\section{Moir\'e gain of a reversed grating pair: limits and scaling}

\subsection{Result and conventions}

An alignment mark has two parts. In part A the silica template carries period $p_1$ and the silicon wafer carries $p_2$; in part B the periods are swapped. Label them so that $p_2>p_1$ and write $d=p_2-p_1$. The wafer is fixed, and the template shifts by $\Delta$ along $+x$. Each recorded intensity is modelled as a product of one template factor and one wafer factor. For part A,
\begin{equation}
I_A\propto\left[1+\cos\frac{2\pi(x-\Delta)}{p_1}\right]\left[1+\cos\frac{2\pi x}{p_2}\right].
\end{equation}
The product contains the difference component
\begin{equation}
\frac12\cos 2\pi\left[x\left(\frac1{p_1}-\frac1{p_2}\right)-\frac{\Delta}{p_1}\right].
\end{equation}
Its period is $P=p_1p_2/d$. The maximum that starts at $x=0$ moves to $X_A=\Delta\,p_2/d$. Exchanging $p_1$ and $p_2$ gives $X_B=-\Delta\,p_1/d$, so the patterns move oppositely. Their relative position $S=X_A-X_B$ is
\begin{equation}
S=G\Delta,\qquad G=\frac{p_1+p_2}{|p_2-p_1|}.
\end{equation}

For periods of 1000 nm and 1050 nm, $G=41$ and $P=21$ $\mu$m. A shift of 10 nm gives $X_A=210$ nm, $X_B=-200$ nm and $S=410$ nm.

\subsection{Dimensional analysis}

Dimensions allow $S/\Delta$ to depend on $p_2/p_1$ and $\Delta/p_1$. The phase is linear in $\Delta$, which removes the second ratio. Scaling both periods by one factor therefore leaves $G$ unchanged and scales $P$ by that factor.

\subsection{Period ratio}

With $\varepsilon=p_2/p_1-1$,
\begin{equation}
G=\frac{2}{\varepsilon}+1 .
\end{equation}
\begin{itemize}
\item Small $\varepsilon$: $G\simeq2/\varepsilon$, with relative correction $\varepsilon/2$. Here the leading term is 40 and the correction adds 1.
\item Large $\varepsilon$: $G\to1$, with correction $2/\varepsilon$.
\item Crossover: the two terms are equal at $\varepsilon=2$.
\end{itemize}
Filtering sets an earlier boundary. The difference frequency lies below the coarser grating's frequency if $1/p_1-1/p_2<1/p_2$, that is, $p_2<2p_1$. At this boundary $G=3$. Above it, the formula still describes the difference component, but a band-pass filter must select it.

\subsection{Template shift}

Both patterns have period $P$, so $S$ and $S+P$ look alike. The corresponding repeat distance in $\Delta$ is
\begin{equation}
D=\frac PG=\frac{p_1p_2}{p_1+p_2}.
\end{equation}
For $|\Delta|<D/2$ the reading is unique and linear, with no correction. For larger shifts it gives $\Delta$ minus a whole multiple of $D$. Here $D=512$ nm, so a shift of 300 nm is read as −212 nm.

\subsection{Wafer expansion}

Let both wafer periods grow by the factor $1+e$ about $x=0$, with the template periods fixed. Following the same maxima gives
\begin{equation}
G_e=\frac{(1+e)p_2}{(1+e)p_2-p_1}+\frac{(1+e)p_1}{p_2-(1+e)p_1}
=\frac{G}{1-\dfrac{p_1p_2}{d^2}\dfrac{e^2}{1+e}} .
\end{equation}
\begin{itemize}
\item Small $|e|$: the first-order changes of the two terms are $-e\,p_1p_2/d^2$ and $+e\,p_1p_2/d^2$. They cancel, leaving
\begin{equation}
G_e=G\left[1+\frac{p_1p_2}{d^2}e^2+O(e^3)\right].
\end{equation}
\item Crossover: $G_e$ diverges at $e=d/p_1$ and $e=-d/p_2$, where one part has equal periods and its fringe period is infinite.
\item Large $e$: both patterns move the same way, and
\begin{equation}
G_e=-\frac{p_2^2-p_1^2}{p_1p_2\,e}\left[1+\frac1e\left(1+\frac{d^2}{p_1p_2}\right)+O(e^{-2})\right].
\end{equation}
\end{itemize}
Take silicon's linear expansion as 2.6 ppm/K (compiled value at 293 K, Kaye and Laby Online (NPL)), constant over a wafer temperature rise of 10 K. Then $e=26$ ppm. The gain rises by 0.284 parts per million, while the upper divergence lies at $e=5\,\%$.

\subsection{Readout error}

Assume that $S$ has variance $\sigma_0^2+(\eta P)^2$: a fixed length error plus an independent error proportional to the fringe period. Define $\bar p=(p_1+p_2)/2$, $\delta=d/\bar p$ and $\kappa=\eta\bar p/\sigma_0$. Since $G=2/\delta$ and $P=\bar p(1-\delta^2/4)/\delta$,
\begin{equation}
\sigma_\Delta=\frac{\sigma_0}{2}\sqrt{\delta^2+\kappa^2\left(1-\frac{\delta^2}{4}\right)^2}.
\end{equation}
The two contributions are equal at
\begin{equation}
\delta_*=\frac{2}{\kappa}\left(\sqrt{1+\kappa^2}-1\right)=\kappa-\frac{\kappa^3}{4}+O(\kappa^5).
\end{equation}
\begin{itemize}
\item For $\delta\ll\delta_*$ and $\kappa\ll1$, the proportional error dominates:
\begin{equation}
\sigma_\Delta\simeq\frac{\eta\bar p}{2}\left[1+\frac{\delta^2}{2}\left(\frac1{\kappa^2}-\frac12\right)\right].
\end{equation}
More gain then no longer lowers the leading error; a smaller $\bar p$ does.
\item For $\delta\gg\delta_*$, the fixed error dominates:
\begin{equation}
\sigma_\Delta\simeq\frac{\sigma_0}{G}\left[1+\frac12\left(\frac{\eta P}{\sigma_0}\right)^2\right].
\end{equation}
\end{itemize}
With assumed $\sigma_0=100$ nm and $\eta=0.002$, the model gives $\delta=0.0488$ and $\delta_*=0.0205$, so the fixed error is the larger one. The full expression gives $\sigma_\Delta=2.65$ nm; the fixed-error expansion gives 2.65 nm. At the same $\bar p$, the limit $\delta\to0$ is 1.02 nm.

The full $\sigma_\Delta$ is compared with the fixed and proportional contributions alone, as functions of $\delta$ at constant $\bar p=1025$ nm, $\sigma_0=100$ nm and $\eta=0.002$. The two contributions cross at $\delta_*$: well below it the full curve levels off, and well above it the curve approaches the fixed-error line. The mark considered here lies above the crossing, where a smaller $\delta$ still lowers the error.

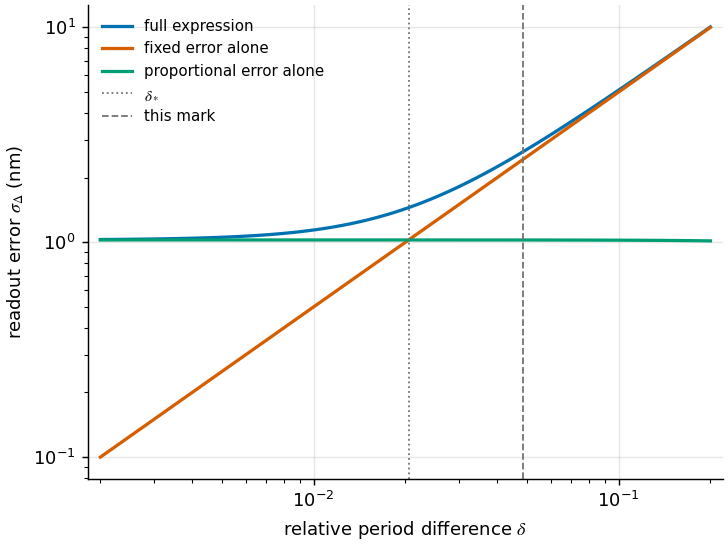

